\section*{Bottom-centre coverage by a partly ionised metal flux}

\textbf{Statement.} A long trench with vertical walls has width $w$, depth $h$ and aspect ratio $\rho=h/w$. Metal arrives at the surface as ions and neutrals, and ions make up the fraction $f$ of the depositing flux on the open field. The bottom-centre coverage $C$ is the initial growth rate at the middle of the trench floor divided by the growth rate on the open field. It is
\begin{equation}
C=f\,\operatorname{erf}\!\left[\frac{1}{2\rho}\sqrt{\frac{E}{kT}}\right]+\frac{1-f}{\sqrt{1+4\rho^{2}}}.
\label{eq:main}
\end{equation}

\textbf{Premises.}
\begin{enumerate}
\item The flux is uniform over the surface, and particles cross the trench without collisions and without forces.
\item Every particle sticks where it first lands and adds one atom. Nothing is resputtered, and each atom adds the same volume to the film.
\item The deposit is still so thin that the trench keeps its original shape.
\item Neutrals arrive with a cosine distribution: the flux from the solid angle $d\Omega$ at polar angle $\theta$ is proportional to $\cos\theta\,d\Omega$.
\item Ions arrive with directed energy $E\gg kT$ along the surface normal. Each transverse velocity component has a Maxwellian distribution of temperature $T$, so its mean energy is $kT/2$.
\end{enumerate}

\textbf{Notation.} The $x$ axis runs across the trench, $y$ along it and $z$ along the normal. The symbol $v_z$ denotes the magnitude of the normal velocity. Two abbreviations are used throughout:
\begin{equation}
a=\frac{1}{2\rho},\qquad s=\frac{E}{kT}.
\label{eq:abbr}
\end{equation}
The ion and neutral coverages are called $I$ and $N$, so that \eqref{eq:main} reads $C=fI+(1-f)N$. Problems 1 to 3 derive the two coverages, Problem 4 shows what $E\gg kT$ contributes, Problem 5 joins the parts, and Problem 6 applies the result to titanium.

\subsection*{Problem 1. The acceptance window}

Which velocities reach the centre of the trench floor, and how is the flux there related to the flux on the open field?

\paragraph{Solution.} A particle reaches the centre if and only if
\begin{equation}
\frac{|v_x|}{v_z}<a=\frac{1}{2\rho},
\label{eq:window}
\end{equation}
apart from the grazing directions at equality, which carry no flux in the distributions used here. The flux at the centre is the part of the open-field flux that satisfies \eqref{eq:window}.

\emph{Proof.} Trace the straight path back from the centre, $x=0$, to the height $z$ above the floor. Its sideways distance from the middle plane is
\begin{equation}
|x(z)|=z\,\frac{|v_x|}{v_z}.
\end{equation}
This distance grows with $z$. The path therefore clears both walls if it clears them at the mouth, where $z=h$. The condition there is $h|v_x|/v_z<w/2$, and division by $h$ gives \eqref{eq:window}. The component $v_y$ does not enter, because the trench is long and uniform along $y$.

Now take all particles in one small velocity interval. Their paths are parallel and their speeds do not change, so they carry the same flux through every horizontal plane that they reach unobstructed. The floor is parallel to the open field. Each accepted velocity interval thus delivers the same number of particles per area and time to the centre as to the field. Each rejected interval delivers none, because its particles stick to a wall or to the top surface. Summing over the intervals proves the second claim.

\subsection*{Problem 2. Neutrals with a cosine distribution}

Find the fraction $N$ of a cosine-distributed flux that reaches the centre of the floor.

\paragraph{Solution.} The fraction is
\begin{equation}
N=\frac{1}{\sqrt{1+4\rho^{2}}}=\frac{a}{\sqrt{1+a^{2}}}.
\label{eq:neutral}
\end{equation}

\emph{Proof.} Describe a direction by the components $n_x,n_y$ of its unit vector in the surface plane, with $n_z=\cos\theta=\sqrt{1-n_x^2-n_y^2}$. The solid angle element is $d\Omega=dn_x\,dn_y/n_z$, so that
\begin{equation}
\cos\theta\,d\Omega=dn_x\,dn_y .
\end{equation}
A cosine flux is therefore spread evenly over the unit disc $n_x^2+n_y^2<1$, whose area is $\pi$. The window \eqref{eq:window} requires $2\rho|n_x|<n_z$. Squaring and inserting $n_z^2$ gives
\begin{equation}
(1+4\rho^{2})\,n_x^{2}+n_y^{2}<1 .
\end{equation}
This is the interior of an ellipse with semi-axes $1/\sqrt{1+4\rho^2}$ and $1$. Its area is $\pi/\sqrt{1+4\rho^2}$, and division by the area $\pi$ of the disc gives \eqref{eq:neutral}.

\subsection*{Problem 3. Ions with one normal velocity}

Let every ion of mass $m$ have the normal velocity $v_z=\sqrt{2E/m}$. Find the fraction $I$ of the ion flux that reaches the centre of the floor.

\paragraph{Solution.} The fraction is
\begin{equation}
I=\operatorname{erf}\!\left(a\sqrt{s}\right)=\operatorname{erf}\!\left[\frac{1}{2\rho}\sqrt{\frac{E}{kT}}\right].
\label{eq:ion}
\end{equation}

\emph{Proof.} Since all ions share one $v_z$, their flux is distributed over $v_x$ exactly as their density is, with the normalised weight
\begin{equation}
g(v_x)=\sqrt{\frac{m}{2\pi kT}}\;\exp\!\left(-\frac{m v_x^{2}}{2kT}\right).
\label{eq:maxwell}
\end{equation}
The window \eqref{eq:window} admits $|v_x|<a v_z$. With $t=v_x\sqrt{m/(2kT)}$ the accepted fraction becomes
\begin{equation}
I=\int_{-av_z}^{av_z}g(v_x)\,dv_x=\frac{2}{\sqrt{\pi}}\int_{0}^{t_0}e^{-t^{2}}dt=\operatorname{erf}(t_0),
\end{equation}
and the upper limit is
\begin{equation}
t_0=a\sqrt{\frac{2E}{m}}\sqrt{\frac{m}{2kT}}=a\sqrt{\frac{E}{kT}} .
\end{equation}
The ion mass cancels, so $I$ depends on the aspect ratio and the energy ratio $s$ alone.

\subsection*{Problem 4. What the condition $E\gg kT$ contributes}

Ions that start from a thermal source have a spread of normal energies as well. Let them enter a planar, collisionless sheath with a half-Maxwellian flux of temperature $T$, and let the sheath field, directed along $z$, add the energy $E$ to each. Find the accepted fraction $F$ and bound its difference from $I$.

\paragraph{Solution.} The accepted fraction is
\begin{equation}
F=\operatorname{erf}(a\sqrt{s})+\frac{a}{\sqrt{1+a^{2}}}\;e^{s}\operatorname{erfc}\!\left(\sqrt{(1+a^{2})s}\right),
\label{eq:full}
\end{equation}
and for every aspect ratio
\begin{equation}
0<\frac{F-I}{I}<\frac{kT}{2E}.
\label{eq:bound}
\end{equation}
The spread of normal energies thus changes the ion coverage by a relative amount that vanishes as $kT/E\to0$.

\emph{Proof of \eqref{eq:full}.} The entering flux is weighted by $v_{z0}\exp(-mv_{z0}^2/2kT)\,dv_{z0}$, where $v_{z0}$ is the normal velocity at entry. In terms of the entry energy $u\,kT=mv_{z0}^2/2$ this weight is $e^{-u}du$. The normal energy at the surface is $E+u\,kT$, while the field leaves $v_x$ unchanged. Replacing $s$ by $s+u$ in \eqref{eq:ion} and averaging gives
\begin{equation}
F=\int_0^{\infty}e^{-u}\operatorname{erf}\!\left(a\sqrt{s+u}\right)du .
\label{eq:average}
\end{equation}
Integrate by parts and set $v=s+u$:
\begin{equation}
F=\operatorname{erf}(a\sqrt{s})+\frac{a\,e^{s}}{\sqrt{\pi}}\int_s^{\infty}\frac{e^{-(1+a^{2})v}}{\sqrt{v}}\,dv .
\end{equation}
The substitution $t=\sqrt{(1+a^2)v}$ turns the last integral into $\sqrt{\pi/(1+a^2)}\,\operatorname{erfc}\sqrt{(1+a^2)s}$, which proves \eqref{eq:full}.

\emph{Proof of \eqref{eq:bound}.} The second term of \eqref{eq:full} is positive, which gives the lower bound. For the upper bound, use $1<t/q$ for $t>q>0$:
\begin{equation}
\operatorname{erfc}(q)<\frac{2}{\sqrt{\pi}}\int_q^{\infty}\frac{t}{q}\,e^{-t^{2}}dt=\frac{e^{-q^{2}}}{q\sqrt{\pi}} .
\end{equation}
With $q=\sqrt{(1+a^2)s}$ this yields
\begin{equation}
F-I<\frac{a\,e^{-a^{2}s}}{(1+a^{2})\sqrt{\pi s}} .
\end{equation}
The integrand of the error function decreases, so its smallest value on the interval gives
\begin{equation}
I=\operatorname{erf}(a\sqrt{s})>\frac{2a\sqrt{s}}{\sqrt{\pi}}\,e^{-a^{2}s}.
\end{equation}
Dividing the two inequalities gives $(F-I)/I<kT/[2E(1+a^2)]<kT/(2E)$, which is \eqref{eq:bound}.

\emph{Consequence.} For $s\to0$, equation \eqref{eq:full} becomes $F=a/\sqrt{1+a^2}=N$. This agrees with Problem 2, because an unaccelerated half-Maxwellian flux has a cosine distribution. The integrand of \eqref{eq:average} increases with $s$, so any acceleration at fixed $T$ raises the ion coverage above that of the neutrals.

\subsection*{Problem 5. The mixed flux and its limits}

Join the two coverages. Then find the behaviour in deep trenches, the largest coverage that ion energy can give at fixed $f$, and the ion fraction needed for a target coverage $C^{*}$.

\paragraph{Solution.} The coverage is $C=fI+(1-f)N$, which is \eqref{eq:main}. It obeys
\begin{equation}
C<\frac{1}{\rho}\left[f\sqrt{\frac{s}{\pi}}+\frac{1-f}{2}\right],
\label{eq:deep}
\end{equation}
and the ratio of the two sides tends to 1 as $\rho\to\infty$ at fixed $s$. For $0<f\le1$ and any finite ion energy,
\begin{equation}
C<f+(1-f)N .
\label{eq:ceiling}
\end{equation}
If $I>N$ and $N\le C^{*}\le I$, the required ion fraction is
\begin{equation}
f^{*}=\frac{C^{*}-N}{I-N}.
\label{eq:need}
\end{equation}

\emph{Proof.} Let $J$ be the depositing flux on the open field. The ions bring $fJ$ and the neutrals $(1-f)J$. By Problems 1 to 3, the centre of the floor receives $fJI$ and $(1-f)JN$. Each arriving atom adds the same volume, so the growth rates stand in the ratio of the fluxes:
\begin{equation}
C=\frac{fJI+(1-f)JN}{J}=fI+(1-f)N .
\end{equation}
For \eqref{eq:deep}, use $\operatorname{erf}(q)<2q/\sqrt{\pi}$ for $q>0$ with $q=\sqrt{s}/(2\rho)$, and $\sqrt{1+4\rho^2}>2\rho$. In both inequalities the ratio of the sides tends to 1 as $\rho\to\infty$. The bound \eqref{eq:ceiling} follows from $\operatorname{erf}(q)<1$. Solving the linear relation $C^{*}=N+f^{*}(I-N)$ gives \eqref{eq:need}, and the stated conditions place $f^{*}$ between 0 and 1.

The same replacement of $I$ by $F$ as in Problem 4 changes $C$ by $f(F-I)$. Since $fI\le C$, the relative change of $C$ is also below $kT/(2E)$.

\subsection*{Problem 6. Titanium in a trench of aspect ratio 4}

A titanium flux with ion fraction $f=0.5$ falls on a trench with $\rho=4$. The directed ion energy is $E=20$ eV and the transverse thermal energy is $kT=0.2$ eV. Find the bottom-centre coverage and the share of it that the ions bring. Then find how a coverage of 0.6 could be reached in the same trench.

\paragraph{Solution.} Under the premises above, the coverage is 0.523, and ions bring 88.2 per cent of the deposit at the centre. A coverage of 0.6 requires an ion fraction of 0.596 at the same energies.

\emph{Acceptance.} The window \eqref{eq:window} extends to 7.13 degrees on either side of the normal, measured in the plane across the trench. With a titanium mass of 47.867 amu, the normal ion velocity is 8980 m/s. The largest accepted transverse velocity is 1120 m/s, and the standard deviation of $v_x$ is 635 m/s.

\emph{Coverage.} The energy ratio is $s=100$, and the argument of the error function is $1.25$. Equations \eqref{eq:ion} and \eqref{eq:neutral} give
\begin{equation}
I=0.923,\qquad N=0.124.
\end{equation}
The mixed flux therefore gives
\begin{equation}
C=0.5\times 0.923+0.5\times 0.124=0.523.
\end{equation}

\emph{Effect of the energy spread.} Equation \eqref{eq:full} raises the ion coverage by 0.157 per cent of its value. The bound \eqref{eq:bound} is 0.500 per cent.

\emph{Reaching the target.} By \eqref{eq:ceiling}, the coverage at the given ion fraction stays below 0.562 for every ion energy. The target of 0.6 lies above this ceiling, so a higher energy cannot reach it. Equation \eqref{eq:need} gives $f^{*}=0.596$.

Compared with a flux of ions only, the mixed flux with $f=0.5$ gains much less coverage from a higher ion energy. The coverage of both is plotted against $E$ at $\rho=4$ and $kT=0.2$ eV. The curve for ions only crosses the target, whereas the curve for the mixed flux levels off at its ceiling below it.

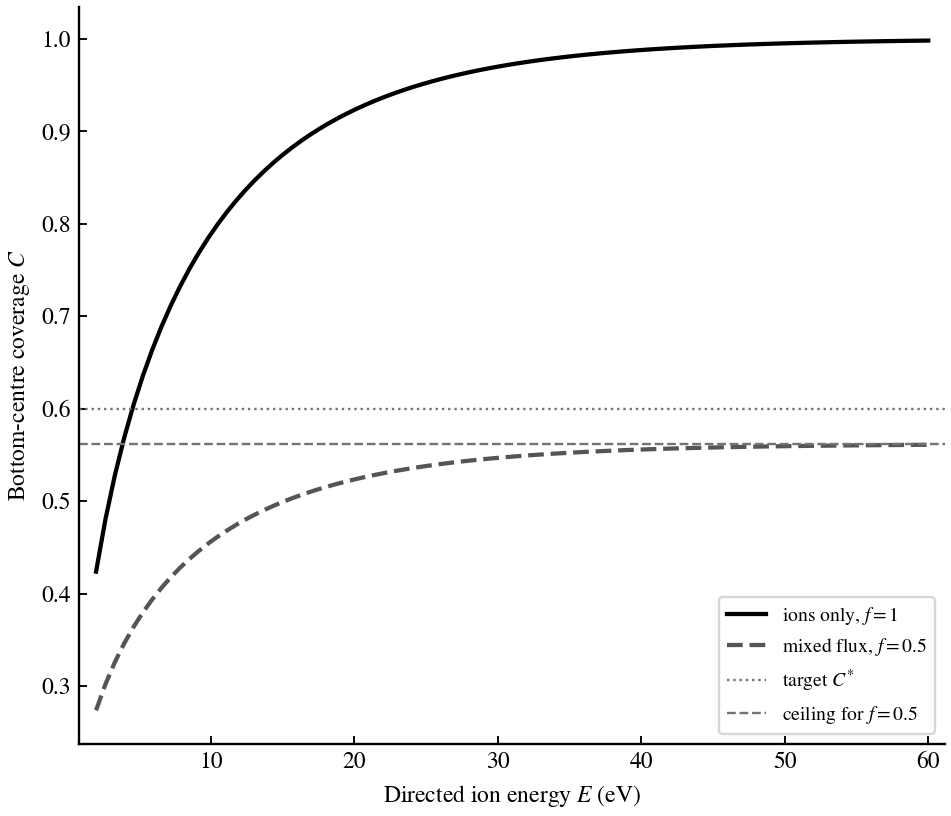

\emph{Other aspect ratios.} The same flux gives the following coverages.
\begin{center}
\begin{tabular}{cccc}
$\rho$ & $I$ & $N$ & $C$\\
\hline
2 & 0.9996 & 0.2425 & 0.6211\\
4 & 0.9229 & 0.1240 & 0.5235\\
6 & 0.7614 & 0.0830 & 0.4222\\
8 & 0.6232 & 0.0624 & 0.3428
\end{tabular}
\end{center}
Between $\rho=2$ and $\rho=8$ the neutral coverage falls by a larger factor than the ion coverage. The ions' share of the deposit at the centre therefore rises over this range.